\section{Mutual inductance of two coaxial circular loops}

\subsection{Conventions and result}

Two circular filaments share the axis of the cylindrical coordinates $(\rho,\varphi,z)$. Loop 1 has radius $a$ and lies in the plane $z=0$; loop 2 has radius $b$ and lies at height $z\ge 0$. Both are oriented towards increasing $\varphi$. We use SI units and take the permeability to be $\mu_0$ throughout space. Loop 1 carries a steady current $I$, whose field vanishes at infinity. The mutual inductance $M$ is the flux of this field through loop 2, counted along $+z$, divided by $I$.

The greatest and least distances between points of the two loops are $r_+$ and $r_-$. They define the modulus $k$ and the complementary modulus $k'$:
\begin{equation}
r_\pm^2=(a\pm b)^2+z^2,\qquad
k^2=\frac{4ab}{r_+^2},\qquad
k'=\sqrt{1-k^2}=\frac{r_-}{r_+}.
\label{eq:mi-moduli}
\end{equation}
The loops are distinct, so $r_->0$ and $0<k<1$. With $\Delta=(1-k^2\sin^2\theta)^{1/2}$, the complete elliptic integrals are
\begin{equation}
K=\int_0^{\pi/2}\frac{d\theta}{\Delta},\qquad
E=\int_0^{\pi/2}\Delta\,d\theta .
\label{eq:mi-KE}
\end{equation}
The result to be derived is Maxwell's formula,
\begin{equation}
M=\mu_0\sqrt{ab}\left[\left(\frac{2}{k}-k\right)K-\frac{2}{k}\,E\right],
\label{eq:mi-maxwell}
\end{equation}
together with its limit for equal, close loops,
\begin{equation}
M=\mu_0a\left[\ln\frac{8a}{z}-2+O\!\left(\frac{z^2}{a^2}\ln\frac{a}{z}\right)\right],
\qquad b=a,\quad z\ll a,
\label{eq:mi-near}
\end{equation}
and its limit for distant loops,
\begin{equation}
M=\frac{\mu_0\pi a^2b^2}{2z^3}\left[1+O\!\left(\frac{(a+b)^2}{z^2}\right)\right],
\qquad z\gg a+b.
\label{eq:mi-far}
\end{equation}

\subsection{First derivation: integration of the Green's function}

\paragraph{Neumann's integral.}
Write $\mathbf B=\nabla\times\mathbf A$ with $\nabla\cdot\mathbf A=0$. Amp\`ere's law becomes $\nabla^2\mathbf A=-\mu_0\mathbf J$, where $\mathbf J$ is the current density. The Green's function of $-\nabla^2$ that vanishes at infinity is $1/(4\pi|\mathbf r-\mathbf r_1|)$, so
\begin{equation}
\mathbf A(\mathbf r)=\frac{\mu_0I}{4\pi}\oint_1\frac{d\mathbf l_1}{|\mathbf r-\mathbf r_1|}.
\end{equation}
The divergence of this potential is the integral of a total differential around a closed curve, so the gauge condition is met. By Stokes's theorem the flux through loop 2 is the circulation of $\mathbf A$ around it, which gives
\begin{equation}
M=\frac{\mu_0}{4\pi}\oint_1\oint_2
\frac{d\mathbf l_1\cdot d\mathbf l_2}{|\mathbf r_2-\mathbf r_1|}.
\label{eq:mi-neumann}
\end{equation}
Let $\phi=\varphi_2-\varphi_1$ be the difference of the two azimuths. Then $d\mathbf l_1\cdot d\mathbf l_2=ab\cos\phi\,d\varphi_1\,d\varphi_2$, and the distance depends on the azimuths through $\phi$. One integration gives $2\pi$. The remaining integrand is even in $\phi$, so
\begin{equation}
M=\mu_0ab\int_0^{\pi}
\frac{\cos\phi\,d\phi}{\sqrt{a^2+b^2+z^2-2ab\cos\phi}}.
\label{eq:mi-single}
\end{equation}

\paragraph{Reduction to $K$ and $E$.}
Substitute $\phi=\pi-2\theta$. Then $\cos\phi=2\sin^2\theta-1$, and the radicand becomes $r_+^2-4ab\sin^2\theta=r_+^2\Delta^2$. Since $2ab/r_+=k\sqrt{ab}$,
\begin{equation}
M=\mu_0\sqrt{ab}\;k\int_0^{\pi/2}\frac{2\sin^2\theta-1}{\Delta}\,d\theta .
\label{eq:mi-theta}
\end{equation}
The identity $\sin^2\theta=(1-\Delta^2)/k^2$ gives
\begin{equation}
\int_0^{\pi/2}\frac{\sin^2\theta}{\Delta}\,d\theta=\frac{K-E}{k^2}.
\end{equation}
Hence $M=\mu_0\sqrt{ab}\,[2(K-E)/k-kK]$, which is Eq.~\eqref{eq:mi-maxwell}.

\paragraph{Close loops.}
As $k'\to0$, the integrand of $K$ becomes singular at $\theta=\pi/2$. Put $u=\pi/2-\theta$, so that
\begin{equation}
\Delta^2=k'^2+k^2\sin^2u=\sin^2u+k'^2\cos^2u ,
\end{equation}
and split the numerator as $1=\cos u+(1-\cos u)$. The first part is elementary in the variable $k\sin u$, and
\begin{equation}
K=\frac1k\ln\frac{1+k}{k'}+\int_0^{\pi/2}\frac{1-\cos u}{\Delta}\,du .
\label{eq:mi-split}
\end{equation}
At $k'=0$ the remaining integral is $\int_0^{\pi/2}\tan(u/2)\,du=\ln2$. Because $\Delta\ge\sin u$ and $1-\cos u\le\sin^2u$ on this interval, the change of its integrand obeys
\begin{equation}
0\le(1-\cos u)\left(\frac1{\sin u}-\frac1\Delta\right)
=\frac{(1-\cos u)\,k'^2\cos^2u}{\Delta\,(\Delta+\sin u)\sin u}
\le\frac{k'^2}{\Delta}.
\end{equation}
The integral therefore lies between $\ln2-k'^2K$ and $\ln 2$. In the same way,
\begin{equation}
0\le E-1=\int_0^{\pi/2}\frac{k'^2\cos^2u}{\Delta+\sin u}\,du\le k'^2K .
\end{equation}
Equation~\eqref{eq:mi-split} shows that $K=O(\ln k')$, and $k=1+O(k'^2)$. It follows that
\begin{equation}
K=\ln\frac4{k'}+O(k'^2\ln k'),\qquad E=1+O(k'^2\ln k'),
\end{equation}
and Eq.~\eqref{eq:mi-maxwell} becomes
\begin{equation}
M=\mu_0\sqrt{ab}\left[\ln\frac4{k'}-2+O(k'^2\ln k')\right].
\label{eq:mi-log}
\end{equation}
For $b=a$ we have $k'=z/\sqrt{4a^2+z^2}=(z/2a)[1+O(z^2/a^2)]$, which yields Eq.~\eqref{eq:mi-near}.

\paragraph{Distant loops.}
For small $k$, insert $1/\Delta=1+\tfrac12k^2\sin^2\theta+O(k^4)$ in Eq.~\eqref{eq:mi-theta}. The leading term integrates to zero. The next gives $\tfrac12k^2(3\pi/8-\pi/4)=\pi k^2/16$, so
\begin{equation}
M=\frac{\pi}{16}\,\mu_0\sqrt{ab}\;k^3\,[1+O(k^2)]
=\frac{\mu_0\pi a^2b^2}{2r_+^3}\,[1+O(k^2)].
\label{eq:mi-smallk}
\end{equation}
With $r_+^2=z^2+(a+b)^2$ this yields Eq.~\eqref{eq:mi-far}.

\subsection{Second derivation: the differential equation for the flux}

\paragraph{The boundary-value problem.}
Now regard the radius of loop 2 as a coordinate, $b=\rho$, and let $z$ take either sign. We seek an axially symmetric field without azimuthal component, in the form
\begin{equation}
B_\rho=-\frac{I}{2\pi\rho}\,\frac{\partial M}{\partial z},\qquad
B_z=\frac{I}{2\pi\rho}\,\frac{\partial M}{\partial\rho},\qquad
M(0,z)=0 .
\label{eq:mi-field}
\end{equation}
This field has no divergence, and its flux through the coaxial circle at $(\rho,z)$ is $IM(\rho,z)$. Its curl is azimuthal, and Amp\`ere's law, $\partial_zB_\rho-\partial_\rho B_z=\mu_0I\,\delta(\rho-a)\,\delta(z)$, reads
\begin{equation}
\frac{\partial^2M}{\partial\rho^2}-\frac1\rho\frac{\partial M}{\partial\rho}
+\frac{\partial^2M}{\partial z^2}
=-2\pi\mu_0a\,\delta(\rho-a)\,\delta(z).
\label{eq:mi-pde}
\end{equation}
The substitution $M=\mu_0\sqrt{a\rho}\,f$ removes the first derivative. Away from the filament,
\begin{equation}
\rho^2\left(\partial_\rho^2f+\partial_z^2f\right)=\tfrac34f .
\label{eq:mi-fpde}
\end{equation}

\paragraph{Reduction to one variable.}
The quantity $\chi=(a^2+\rho^2+z^2)/(2a\rho)$ equals $1$ on the filament and grows without bound towards the axis and towards infinity. Differentiation gives
\begin{equation}
\rho^2\left[(\partial_\rho\chi)^2+(\partial_z\chi)^2\right]=\chi^2-1,\qquad
\rho^2\left(\partial_\rho^2\chi+\partial_z^2\chi\right)=2\chi .
\end{equation}
Both right-hand sides are functions of $\chi$, so Eq.~\eqref{eq:mi-fpde} admits solutions $f(\chi)$. They obey Legendre's equation of degree $1/2$,
\begin{equation}
\frac{d}{d\chi}\left[(\chi^2-1)\frac{df}{d\chi}\right]=\tfrac34f .
\end{equation}
In the variable $m=2/(\chi+1)$, which equals $k^2$ by Eq.~\eqref{eq:mi-moduli}, this becomes
\begin{equation}
m^2\frac{d}{dm}\left[(1-m)\frac{df}{dm}\right]=\tfrac34f .
\label{eq:mi-ode}
\end{equation}

\paragraph{The condition on the axis.}
At $m=0$ the indicial equation is $s(s-1)=3/4$, with roots $3/2$ and $-1/2$. A solution that begins with $m^{-1/2}$ violates $M(0,z)=0$, because $\sqrt{a\rho}\,m^{-1/2}=r_+/2$ does not vanish on the axis. We therefore set $f=\sum_{n\ge0}c_nm^{n+3/2}$. Equation~\eqref{eq:mi-ode} requires
\begin{equation}
n(n+2)\,c_n=\left(n+\tfrac12\right)^2c_{n-1},\qquad n\ge1 .
\end{equation}
With the rising factorial $(x)_n=\Gamma(x+n)/\Gamma(x)$, the solution is
\begin{equation}
f=c_0\,m^{3/2}F(m),\qquad
F(m)={}_2F_1\!\left(\tfrac32,\tfrac32;3;m\right)
=\sum_{n=0}^\infty\frac{(3/2)_n^2}{(3)_n\,n!}\,m^n .
\label{eq:mi-hyper}
\end{equation}
The series converges for $m<1$, that is, at every point off the filament. The resulting $M$ is of order $\rho^2$ near the axis, where the field is consequently bounded. At a large distance $r$ from the origin the field is of order $r^{-3}$.

\paragraph{The condition at the filament.}
For positive $p$ and $q$, Gauss's connection formula at $m\to1$ is
\begin{equation}
\begin{split}
{}_2F_1(p,q;p+q;m)={}&\frac{\Gamma(p+q)}{\Gamma(p)\Gamma(q)}
\bigl[2\psi(1)-\psi(p)-\psi(q)-\ln(1-m)\bigr]\\
&+O\bigl((1-m)\ln(1-m)\bigr),
\end{split}
\end{equation}
where $\psi$ is the digamma function. The remainder is a convergent series in $(1-m)^n$ and $(1-m)^n\ln(1-m)$ with $n\ge1$, and may be differentiated term by term. For $p=q=3/2$ the prefactor is $8/\pi$, and $\psi(3/2)-\psi(1)=2-2\ln2$. Since $1-m=k'^2$,
\begin{equation}
F=\frac{16}{\pi}\left[\ln\frac4{k'}-2\right]+O(k'^2\ln k').
\label{eq:mi-gauss}
\end{equation}
At a small distance $d=r_-$ from the filament, $k'=(d/2a)[1+O(d/a)]$, so $\partial M/\partial d$ approaches $-(16c_0/\pi)\mu_0a/d$. By Eq.~\eqref{eq:mi-field} the field circles the filament with leading magnitude $(16c_0/\pi)\mu_0I/(2\pi d)$. For positive $c_0$ and $I$ it points along $+z$ on the side $\rho<a$, which is the right-handed sense about the current. The source in Eq.~\eqref{eq:mi-pde} requires the circulation around a shrinking circle to be $\mu_0I$. Thus $c_0=\pi/16$, and at $\rho=b$
\begin{equation}
M=\frac{\pi}{16}\,\mu_0\sqrt{ab}\;k^3\,
{}_2F_1\!\left(\tfrac32,\tfrac32;3;k^2\right).
\label{eq:mi-second}
\end{equation}

Two fields that have the same current as source and vanish at infinity differ by a field with neither curl nor divergence. The Cartesian components of the difference are harmonic and vanish at infinity, so they are zero by Liouville's theorem. The field just constructed is therefore the field of loop 1.

Both limits now follow from Eq.~\eqref{eq:mi-second}. Inserting Eq.~\eqref{eq:mi-gauss} gives Eq.~\eqref{eq:mi-log}, and hence Eq.~\eqref{eq:mi-near}. Inserting $F=1+O(k^2)$ gives Eq.~\eqref{eq:mi-smallk}, and hence Eq.~\eqref{eq:mi-far}.

\paragraph{Identification with Maxwell's form.}
Binomial expansion of the integrands in Eq.~\eqref{eq:mi-KE} gives
\begin{equation}
K=\frac\pi2\sum_{n=0}^\infty t_nm^n,\qquad
E=\frac\pi2\sum_{n=0}^\infty\frac{t_nm^n}{1-2n},\qquad
t_n=\left[\frac{(1/2)_n}{n!}\right]^2 .
\end{equation}
In $(2-m)K-2E$ the constant term cancels. Because $t_n/t_{n-1}=(2n-1)^2/(4n^2)$, the coefficient of $(\pi/2)m^n$ for $n\ge1$ is
\begin{equation}
2t_n-t_{n-1}+\frac{2t_n}{2n-1}=\frac{n-1}{n}\,t_{n-1}.
\end{equation}
This vanishes at $n=1$. For $n=j+2$ it equals $(3/2)_j^2/[8\,(3)_j\,j!]$, so that
\begin{equation}
(2-m)K-2E=\frac{\pi}{16}\,m^2F(m).
\end{equation}
Division by $k=\sqrt m$ turns Eq.~\eqref{eq:mi-second} into Eq.~\eqref{eq:mi-maxwell}.

\subsection{What each route assumes}

\paragraph{Common premises.}
Both routes use the magnetostatic equations in unbounded space of permeability $\mu_0$, with loop 1 as the sole current and a field that vanishes at infinity. Both treat the conductors as coaxial circles of zero cross-section with $r_->0$. By Eq.~\eqref{eq:mi-log}, $M$ diverges as $r_-\to0$, so the filament model assigns no finite self-inductance to a single loop.

\paragraph{The first route.}
This route assumes the free-space Green's function, superposition and Stokes's theorem. The Green's function carries the boundary condition and the strength of the source, so no constant remains to be fixed. Equation~\eqref{eq:mi-neumann} holds for any two smooth closed curves that do not meet, and it is symmetric under their exchange. Circular shape and a common axis enter afterwards, in Eq.~\eqref{eq:mi-single}. The logarithmic limit rests on elementary inequalities, and its constant $-2$ comes from the term $-2E/k$ with $E\to1$.

\paragraph{The second route.}
This route assumes axial symmetry from the start and uses no integral over the source. Its trial form $\sqrt{a\rho}\,f(\chi)$ is justified by the uniqueness argument. The condition on the axis selects the solution, and Amp\`ere's law at the filament fixes its amplitude. The two loops enter differently, one as source and one as field point, so the symmetry of Eq.~\eqref{eq:mi-second} in $a$ and $b$ is an outcome. The route takes Gauss's connection formula as known, and the constant $-2$ comes from $\psi(3/2)-\psi(1)$.

\subsection{A copper Helmholtz pair}

Model a copper Helmholtz pair as two single-turn filaments under the common premises, with $a=b=z=10$~cm. Then $k^2=4/5$, $K=2.2572$ and $E=1.1785$, and Eq.~\eqref{eq:mi-maxwell} gives
\begin{equation}
M=\mu_0a\,\frac{3K-5E}{\sqrt5}=0.3932\,\mu_0a=49.4~\mathrm{nH}.
\end{equation}
At this spacing the leading terms of Eqs.~\eqref{eq:mi-near} and \eqref{eq:mi-far} give 0.202 and 4.00 times this value, respectively. If the same loops are brought to $z=1$~cm, then $M=300$~nH, and the logarithmic form is too low by 0.32\,\%. At $z=100$~cm, $M=0.192$~nH, and the distant form is too high by 3.0\,\%.

Compared with Maxwell's formula, the logarithmic form loses accuracy as the loops separate while the distant form gains it, as the plot of their relative errors against $z$ shows for $a=b=10$~cm. Neither limit serves near the Helmholtz spacing, where the first is too low by 80\,\% and the second too high by 300\,\%. Beyond $z=8a/e^2=10.8$~cm the logarithmic form is negative, so its error exceeds $M$ itself.

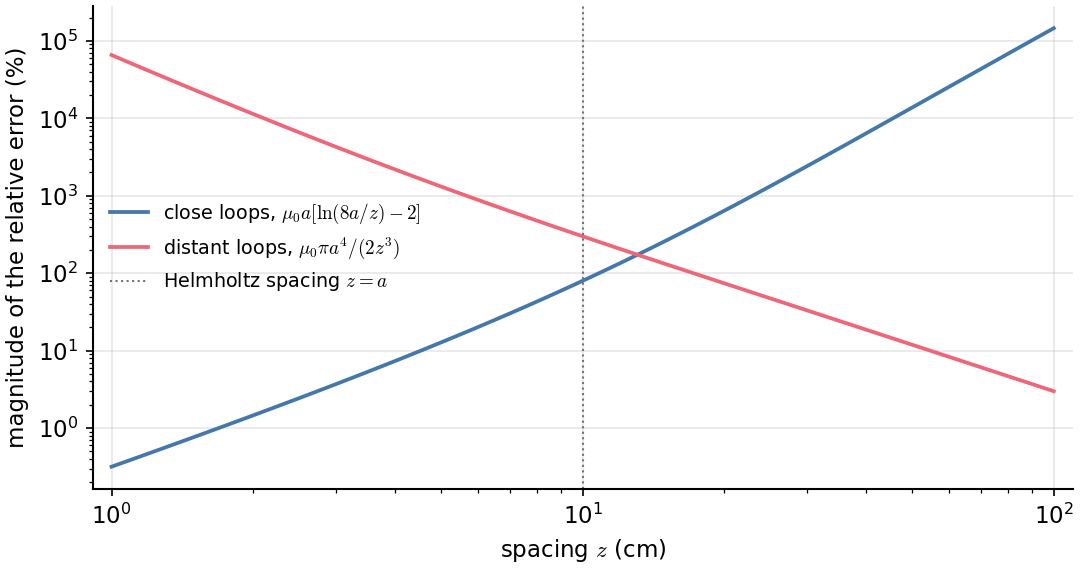

The dependence on spacing follows from the identities $dK/dk=E/(kk'^2)-K/k$ and $dE/dk=(E-K)/k$, together with $\partial k/\partial z=-kz/r_+^2$:
\begin{equation}
\frac{\partial M}{\partial z}
=-\frac{\mu_0z}{2r_+}\left[\frac{2-k^2}{k'^2}\,E-2K\right].
\end{equation}
At the Helmholtz spacing this gives
\begin{equation}
\eta\equiv-\frac{\partial\ln M}{\partial\ln z}=\frac{3E-K}{3K-5E}=1.45.
\end{equation}
The compiled linear expansion coefficient of copper at 293~K is $\alpha=16.5$~ppm/K (Kaye and Laby Online, NPL). Equation~\eqref{eq:mi-maxwell} is homogeneous of degree one in $a$, $b$ and $z$. If radii and spacing all expand with this coefficient as the temperature $T$ rises, then $d\ln M/dT=\alpha$. If the rings expand freely while their spacing is held fixed, Euler's theorem for homogeneous functions gives $d\ln M/dT=(1+\eta)\alpha=40.5$~ppm/K.